\section*{Step decay in full contact: what the linear pad assumption does}

A step of height $h$ on a polished film decays as $h=h_0e^{-t/\tau}$, with a $\tau$ that contains neither pattern density nor mean pressure, if the pad acts as a bed of independent \emph{linear} springs. This page replaces the linear springs by slightly stiffening ones. The first correction brings both quantities back: mean pressure through the average pad compression, and pattern density through a term proportional to the step itself.

\subsection*{Conventions and premises}

\begin{itemize}
\item Up areas cover a fixed fraction $\rho$ of the surface and down areas cover $1-\rho$. The step $h>0$ is the height difference between them.
\item The pad is compressed by $\delta_u$ over up areas and by $\delta_d$ over down areas. Each spot of the pad responds to its own compression alone, without delay.
\item Both areas are in contact, so $\delta_d\ge 0$ and $\delta_u=\delta_d+h$.
\item The mean pressure $P=\rho p_u+(1-\rho)p_d$ is held constant.
\item Preston's law holds locally: the removal rate is $K_pVp$, with the same $K_p$ and sliding speed $V$ everywhere. Polysilicon is exposed over the whole surface throughout.
\end{itemize}

\subsection*{Where linearity enters}

The up areas are removed faster than the down areas, so
\begin{equation}
\frac{dh}{dt}=-K_pV\,(p_u-p_d).
\label{eq:preston}
\end{equation}
Nothing has been said yet about the pad law. For linear springs, $p=k\delta$, where $k$ is the stiffness per area. Then $p_u-p_d=k(\delta_u-\delta_d)=kh$, and
\begin{equation}
h=h_0e^{-t/\tau},\qquad \tau=\frac{1}{K_pVk}.
\label{eq:linear}
\end{equation}
Since $\delta_u-\delta_d=h$, a change of mean pressure or density at a given step shifts $\delta_u$ and $\delta_d$ by the same amount, and this common shift cancels in $p_u-p_d$. The cancellation needs a straight line for $p(\delta)$.

\subsection*{Dropping it}

Take a pad that stiffens as it is compressed:
\begin{equation}
p=k\delta(1+\beta\delta),\qquad \beta>0.
\label{eq:pad}
\end{equation}
Here $k$ is the slope of $p(\delta)$ at zero compression. The pressure difference becomes
\begin{equation}
p_u-p_d=kh\,\bigl[1+\beta(\delta_u+\delta_d)\bigr].
\label{eq:diff}
\end{equation}
The sum $\delta_u+\delta_d$ follows from the load. Let $\bar\delta=\rho\delta_u+(1-\rho)\delta_d$ be the area average. Then $\delta_u=\bar\delta+(1-\rho)h$ and $\delta_d=\bar\delta-\rho h$, which gives
\begin{equation}
\delta_u+\delta_d=2\bar\delta+(1-2\rho)h,\qquad
\frac{P}{k}=\bar\delta+\beta\bigl[\bar\delta^2+\rho(1-\rho)h^2\bigr].
\label{eq:load}
\end{equation}
Solving the quadratic for $\bar\delta$ and inserting it in \eqref{eq:diff} gives
\begin{equation}
\frac{dh}{dt}=-\frac{h}{\tau}\,G(h),\qquad
G(h)=\sqrt{1+\frac{4\beta P}{k}-4\beta^2\rho(1-\rho)h^2}+\beta(1-2\rho)h.
\label{eq:full}
\end{equation}
To first order in $\beta$,
\begin{equation}
G(h)\simeq 1+\frac{2\beta P}{k}+\beta(1-2\rho)h.
\label{eq:first}
\end{equation}

The two corrections have different origins:
\begin{itemize}
\item $2\beta P/k$ is the stiffening caused by the mean load. It raises the decay rate by the same factor at every step height.
\item $\beta(1-2\rho)h$ arises because the midpoint between $\delta_u$ and $\delta_d$ differs from the area average. It speeds up the decay for $\rho<1/2$, slows it for $\rho>1/2$, and fades as the step does.
\end{itemize}

Integrating with \eqref{eq:first}, to first order in $\beta$ at fixed $t/\tau$, gives
\begin{equation}
h(t)\simeq h_0e^{-t/\tau}\left[1-\frac{2\beta P}{k}\,\frac{t}{\tau}-\beta(1-2\rho)h_0\bigl(1-e^{-t/\tau}\bigr)\right].
\label{eq:ht}
\end{equation}
The time needed to reach a target step $h_f$ is, to the same order,
\begin{equation}
t_f\simeq\tau\left[\left(1-\frac{2\beta P}{k}\right)\ln\frac{h_0}{h_f}-\beta(1-2\rho)(h_0-h_f)\right].
\label{eq:tf}
\end{equation}

\subsection*{Size for a polysilicon film with 30 nm topography}

The following values are assumed parameters of a model system, so the times below belong to the model:
\begin{itemize}
\item low sliding speed $V=$ 0.2 m/s and mean pressure $P=$ 20 kPa;
\item Preston coefficient $K_p=$ 0.1 nm of film per metre of sliding and per kPa;
\item pad stiffness $k=$ 0.4 kPa/nm and stiffening coefficient $\beta=$ 0.001 per nm;
\item up fraction $\rho=$ 0.3 and target step $h_f=$ 3 nm.
\end{itemize}

First check contact. The down areas just touch when $\delta_d=0$ and $\delta_u=h$, so full contact requires
\begin{equation}
\rho kh(1+\beta h)\le P.
\label{eq:contact}
\end{equation}
At the initial step the left side is 3.71 kPa, below $P$. It falls as $h$ falls, so contact lasts for the whole polish.

The linear pad has $\tau=$ 125 s. The times to reach the target are:

\begin{center}
\begin{tabular}{lc}
Pad model & $t_f$ (s) \\
\hline
Linear, \eqref{eq:linear} & 287.8 \\
Stiffening, first order, \eqref{eq:tf} & 257.7 \\
Stiffening, numerical integral of \eqref{eq:full} & 261.6
\end{tabular}
\end{center}

The first-order correction shortens the polish by 10.5 percent. Integrating \eqref{eq:full} without expansion gives 9.10 percent. Within the first-order result, the mean-load term removes 28.8 s and the step term removes 1.35 s. In this model the loss of pressure independence therefore matters more than the loss of density independence.

Mean pressure $P$ is varied in the plot of $t_f$, for a step falling from 30 nm to 3 nm at up fraction $\rho=$ 0.3, with $V$, $K_p$, $k$ and $\beta$ held at the values listed above. The linear pad takes the same time at every pressure, while the stiffening pad takes less as $P$ rises. The first-order result lies below the numerical integral, and the gap between them widens with pressure.

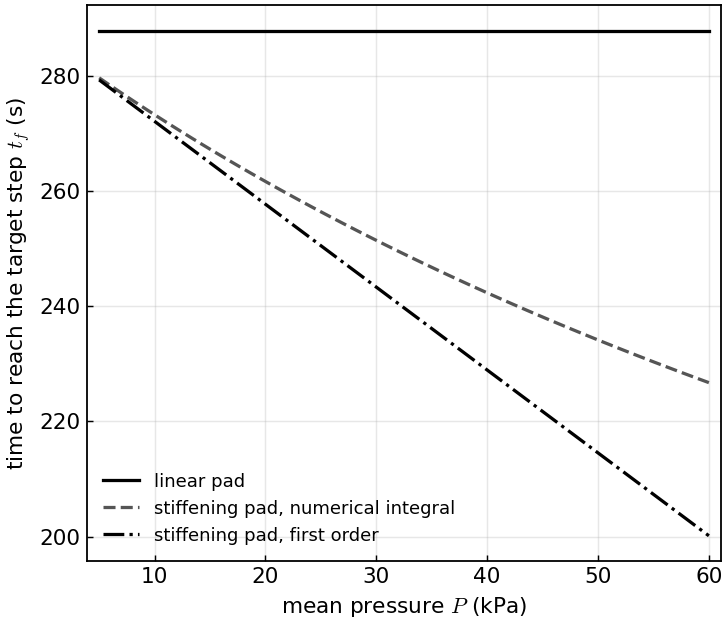

To see the density effect by itself, compare this region with one of up fraction 0.700 under the same mean pressure. Inequality \eqref{eq:contact} holds there too, and the step term changes sign. The second region needs 2.70 s longer, to first order. For a linear pad the two times are equal.

The shorter time also saves film. Preston's law is linear in pressure, so the area-averaged removal rate is $K_pVP$ for either pad. Stopping at the integrated time instead of the linear-pad time saves 10.5 nm of average film thickness.

\subsection*{Which stiffness to put into $\tau$}

The larger correction can be absorbed by taking the slope of $p(\delta)$ at the working pressure. On a flat surface under pressure $P$ this slope is
\begin{equation}
k_P=k\sqrt{1+\frac{4\beta P}{k}}.
\label{eq:kp}
\end{equation}
With $\tau_P=1/(K_pVk_P)$, expanding \eqref{eq:full} in the step height instead of in $\beta$ gives
\begin{equation}
t_f\simeq\tau_P\left[\ln\frac{h_0}{h_f}-\frac{\beta k}{k_P}(1-2\rho)(h_0-h_f)\right].
\label{eq:tp}
\end{equation}
The logarithm alone now gives 262.7 s, which is 0.42 percent above the integrated time. Including the step term gives 261.6 s.

So the simple exponential can be kept for this model if $k$ is the slope at the pressure in use. A change of $P$ then requires a new $k_P$, and with it a new $\tau_P$.